# Anti-Bragg intensity as an alternating sum of layer coverages

## Premises and conventions

I want the specular X-ray intensity $I$ of a crystal that carries a partly grown film of its own material, divided by the intensity $I_0$ of the flat crystal at the same scattering vector.

I take $z$ along the outward normal and put layer $n$ at height $z=nd$. The substrate consists of the full layers $n\le 0$, and the deposit occupies the layers $n\ge 1$. Each layer offers $N$ sites in the area considered, and the coverage $\theta_n$ is the fraction of them that is occupied, so $\theta_0=1$. The total deposit, in monolayers, is finite:

$$\Theta=\sum_{n\ge1}\theta_n .$$

Since the $\theta_n$ are non-negative, this makes every sum over the deposit below absolutely convergent, and I may reorder its terms. My premises are these.

1. **Single scattering.** A plane wave of wavelength $\lambda$ is scattered once, elastically and without refraction, and is observed in the far field.
2. **Identical layers.** Every atom of layer $n$ has the mean height $nd$. All atoms have the same form factor $f$ and the same distribution of thermal displacements about their sites.
3. **Coherent specular signal.** The scattering vector is normal to the surface. Amplitudes add over an area large enough that its coverages are those of the whole surface.
4. **Flat, semi-infinite substrate.** The substrate layer $n=-m$ contributes with an attenuation weight $e^{-\varepsilon m}$, where $\varepsilon>0$, and the deposit contributes with weight 1. I sum over the substrate first and then let $\varepsilon\to0^+$.
5. **No overhangs.** Each layer rests on the occupied part of the one below, so $1\ge\theta_1\ge\theta_2\ge\dots\ge0$.

Steps 1 to 3 use premises 1 to 4. Premise 5 enters from step 4 on.

## Step 1: from atoms to layers

I define the scattering vector as $\mathbf q=\mathbf k_f-\mathbf k_i$, where both wave vectors have length $2\pi/\lambda$. When the incident and the outgoing beam make the same angle $\alpha$ with the surface, their lateral components cancel and their normal components add:

$$q=\frac{4\pi}{\lambda}\sin\alpha .$$

By premise 1 the amplitude is a sum over atoms. For an atom at the site $\mathbf R_j$ with thermal displacement $\mathbf u_j$, the contribution to the coherent elastic amplitude is the thermal mean

$$f\left\langle e^{i\mathbf q\cdot(\mathbf R_j+\mathbf u_j)}\right\rangle=fD\,e^{i\mathbf q\cdot\mathbf R_j},\qquad D=\left\langle e^{i\mathbf q\cdot\mathbf u_j}\right\rangle .$$

The Debye–Waller factor $D$ is the same for all atoms by premise 2. By premise 3 the lateral coordinates drop out of the phase, so an atom in layer $n$ has $\mathbf q\cdot\mathbf R_j=n\varphi$, with

$$\varphi=qd .$$

All $N\theta_n$ atoms of a layer therefore scatter in phase, and the layer contributes $NfD\,\theta_n e^{in\varphi}$. Neither the shapes of its islands nor its lateral registry with the layer below appears in this term. Adding the substrate and the deposit gives

$$A=NfD\left[\sum_{m\ge0}e^{-(\varepsilon+i\varphi)m}+\sum_{n\ge1}\theta_n e^{in\varphi}\right].\tag{1}$$

The intensity is $|A|^2$ times a factor fixed by the beam and the geometry. That factor cancels in $I/I_0$ at fixed $\mathbf q$.

## Step 2: the flat crystal

The first sum in (1) is geometric. Its ratio has modulus $e^{-\varepsilon}<1$, so it converges:

$$\sum_{m\ge0}e^{-(\varepsilon+i\varphi)m}=\frac{1}{1-e^{-\varepsilon-i\varphi}} .\tag{2}$$

The Bragg reflections lie at multiples of $2\pi$ in $\varphi$. For any other phase the limit $\varepsilon\to0^+$ is finite, and the flat crystal has

$$A_0=\frac{NfD}{1-e^{-i\varphi}},\qquad |A_0|^2=\frac{N^2|fD|^2}{4\sin^2(\varphi/2)} ,\tag{3}$$

where I used $|1-e^{-i\varphi}|^2=2-2\cos\varphi=4\sin^2(\varphi/2)$.

The anti-Bragg condition is that adjacent layers scatter in opposite phase, which makes $\varphi$ an odd multiple of $\pi$. I take the lowest one:

$$\varphi=\pi,\qquad q=\frac{\pi}{d},\qquad \sin\alpha=\frac{\lambda}{4d} .\tag{4}$$

This angle exists for $\lambda\le4d$. Here the sum (2) equals $1/(1+e^{-\varepsilon})$, which tends to $1/2$. The whole substrate thus scatters with the amplitude of half a layer, $A_0=NfD/2$.

## Step 3: the alternating sum

I divide (1), in the limit $\varepsilon\to0^+$, by the $A_0$ of (3). The factor $NfD$ cancels and leaves the normalised amplitude

$$a(\varphi)\equiv\frac{A}{A_0}=1+\left(1-e^{-i\varphi}\right)\sum_{n\ge1}\theta_n e^{in\varphi} .\tag{5}$$

At $\varphi=\pi$ the prefactor $1-e^{-i\varphi}$ equals 2 and $e^{in\varphi}=(-1)^n$. Hence

$$a(\pi)=1+2\sum_{n\ge1}(-1)^n\theta_n .$$

This is real, so its squared modulus is its square:

$$\boxed{\;\frac{I}{I_0}=\left(1-2\theta_1+2\theta_2-2\theta_3+\dots\right)^2\;}\tag{6}$$

The signs alternate because each layer is half a period out of phase with its neighbours. The factor 2 is the amplitude of one full layer measured in units of the substrate's half layer.

## Step 4: the same result in terms of exposed areas

By premise 5, the fraction of the surface on which layer $n$ is the top layer is

$$c_n=\theta_n-\theta_{n+1}\ge0,\qquad n\ge0 .$$

The sum of the $c_n$ telescopes to $\theta_0=1$, because $\theta_n\to0$. To bring them into (5), I multiply out the prefactor, shift the index of the second sum by one, and write the leading 1 as $\theta_0$:

$$a(\varphi)=\sum_{n\ge0}\theta_n e^{in\varphi}-\sum_{n\ge0}\theta_{n+1}e^{in\varphi}=\sum_{n\ge0}c_n e^{in\varphi} .\tag{7}$$

Each exposed level acts as a flat crystal shifted up by $nd$ and weighted by its area. Let $c_{\rm even}$ and $c_{\rm odd}$ be the total exposed fractions at even and odd levels. They add up to 1, so

$$a(\pi)=c_{\rm even}-c_{\rm odd}=1-2c_{\rm odd} .\tag{8}$$

Since $0\le c_{\rm odd}\le1$, it follows that $0\le I/I_0\le1$. The intensity vanishes when even and odd levels cover equal areas. It equals $I_0$ when all exposed levels have the same parity. A surface whose steps are all two layers high therefore gives the same anti-Bragg intensity as a flat one.

## Step 5: perfect layer-by-layer growth

I define this mode by the rule that a layer is completed before the next one begins. Then $\Theta=k+\theta$, with $k$ full layers and one open layer of coverage $\theta$, where $0\le\theta<1$. The exposed fractions are $c_k=1-\theta$ and $c_{k+1}=\theta$, and (7) gives

$$a(\pi)=(-1)^k(1-\theta)+(-1)^{k+1}\theta=(-1)^k(1-2\theta) .$$

Squaring removes the sign:

$$\frac{I}{I_0}=(1-2\theta)^2 .\tag{9}$$

The $\theta$ in (9) is the coverage of the open layer, that is, the fractional part of $\Theta$. The amplitude has a period of two monolayers and the intensity a period of one. Each period of the intensity is a parabola with a zero at $\theta=1/2$. Its slope $-4(1-2\theta)$ jumps from $+4$ to $-4$ when a layer is completed, so the maxima are cusps. At a constant deposition rate, the time between two cusps is the time needed to grow one layer.

## Step 6: growth without transport between layers

For a second growth rule I let atoms arrive uniformly and stay on the level where they land. Layer $n$ then grows in proportion to the exposed area of layer $n-1$, so $d\theta_n/d\Theta=c_{n-1}$. Taking differences of neighbouring layers gives

$$\frac{dc_0}{d\Theta}=-c_0,\qquad \frac{dc_n}{d\Theta}=c_{n-1}-c_n\quad(n\ge1) .$$

For a flat start the solution is $c_n=e^{-\Theta}\Theta^n/n!$. Indeed, differentiating the power gives $c_{n-1}$, differentiating the exponential gives $-c_n$, and at $\Theta=0$ I recover $c_0=1$. The sum (7) is now an exponential series:

$$a(\varphi)=\exp\left[\Theta\left(e^{i\varphi}-1\right)\right],\qquad |a(\varphi)|^2=e^{-2\Theta(1-\cos\varphi)} .\tag{10}$$

At the anti-Bragg point $I/I_0=e^{-4\Theta}$. Under this rule the intensity falls monotonically, without oscillation.

## Step 7: two open layers

Now I take $\theta_n=0$ for $n\ge3$, so that $\Theta=\theta_1+\theta_2$. Eliminating $\theta_1$ gives

$$a(\pi)=1-2\theta_1+2\theta_2=1-2\Theta+4\theta_2 .\tag{11}$$

At fixed $\Theta$, moving a coverage $\delta$ from the first layer to the second raises the amplitude by $4\delta$. The intensity does not carry the sign of the amplitude, so solving (11) for the coverages gives two candidates:

$$\theta_2=\frac{2\Theta-1\pm\sqrt{I/I_0}}{4},\qquad \theta_1=\Theta-\theta_2 .\tag{12}$$

Premise 5 admits a candidate if $\max(0,\Theta-1)\le\theta_2\le\Theta/2$.

When both candidates pass, a second phase separates them. At $\varphi=\pi/2$, equation (7) reads $a=c_0-c_2+ic_1$. Here $c_0-c_2=1-\Theta$ and $c_1=\theta_1-\theta_2$, so

$$|a(\pi/2)|^2=(1-\Theta)^2+(\theta_1-\theta_2)^2 .\tag{13}$$

Because $\theta_1-\theta_2\ge0$, this intensity ratio and $\Theta$ together determine both coverages.

Step 7 is illustrated by plotting the intensity ratios from (11) and (13) against $\theta_2$, over the range that premise 5 admits at the fixed deposit $\Theta$ = 1.20 monolayers of the example below. The anti-Bragg curve is a parabola with its zero at $\theta_2$ = 0.35, so the two marked roots of (12), $\theta_2$ = 0.30 and 0.40, share the value $I/I_0$ = 0.040. The curve for $\varphi=\pi/2$ falls monotonically and separates them, with the values 0.40 and 0.20.

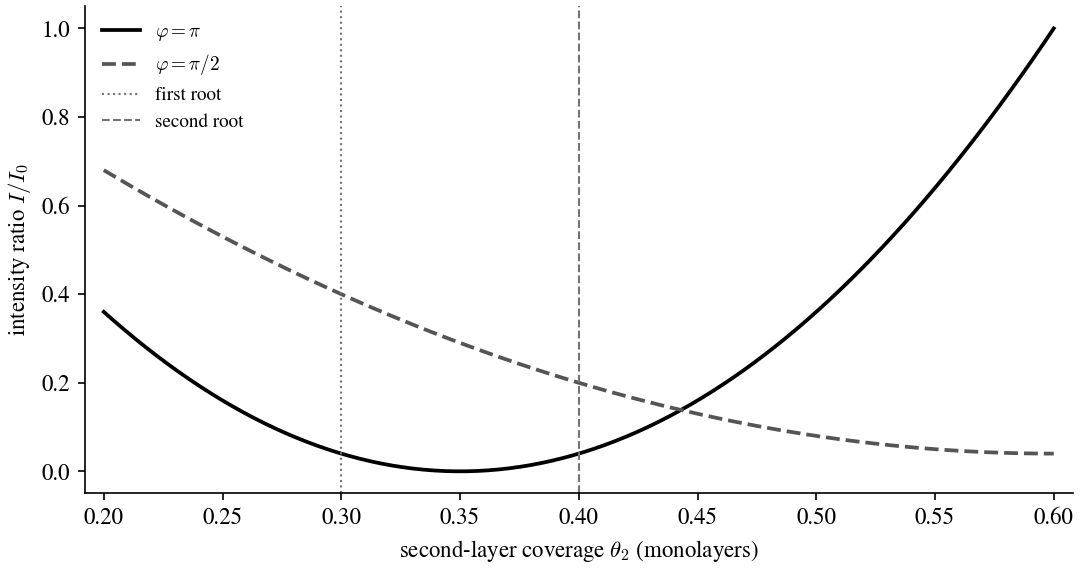

## Numerical illustration: Ag on Ag(111) with an incomplete second layer

I model Ag on Ag(111) as a crystal that obeys premises 1 to 5, with the (111) planes as its layers and an assumed round spacing $d$ = 0.24 nm. For X-rays of wavelength 0.1 nm, equation (4) puts the model's anti-Bragg point at $q$ = 13.1 nm⁻¹, at a grazing angle of 5.98°. The spacing fixes this position and does not enter the intensity ratios.

As the state of the film I take $\theta_1$ = 0.9 and $\theta_2$ = 0.3, with no third layer, so that $\Theta$ = 1.20 monolayers. The exposed fractions are $c_0$ = 0.10, $c_1$ = 0.60 and $c_2$ = 0.30. The alternating sum (11) and the area balance (8) both give $a(\pi)$ = -0.20, and therefore

$I/I_0$ = 0.040.

Inverting this intensity with (12) returns $\theta_2$ = 0.30 and also $\theta_2$ = 0.40. Both lie in the admitted range from 0.20 to 0.60. The table compares these two films with the two growth rules at the same total deposit.

| Film | $\theta_1$ | $\theta_2$ | Sum of higher layers | $I/I_0$ at $\varphi=\pi$ | $I/I_0$ at $\varphi=\pi/2$ |
|---|---|---|---|---|---|
| Chosen film | 0.900 | 0.300 | 0 | 0.0400 | 0.400 |
| Second root of (12) | 0.800 | 0.400 | 0 | 0.0400 | 0.200 |
| Layer by layer | 1 | 0.200 | 0 | 0.360 | 0.680 |
| No transport between layers | 0.699 | 0.337 | 0.164 | 0.00823 | 0.0907 |

The two roots share one anti-Bragg intensity and differ at $\varphi=\pi/2$, as (13) requires. The chosen film differs from the layer-by-layer film by $\delta$ = 0.10 monolayer placed in the second layer instead of the first. That transfer changes the amplitude from -0.60 to -0.20 and lowers the anti-Bragg intensity by a factor of 9.0.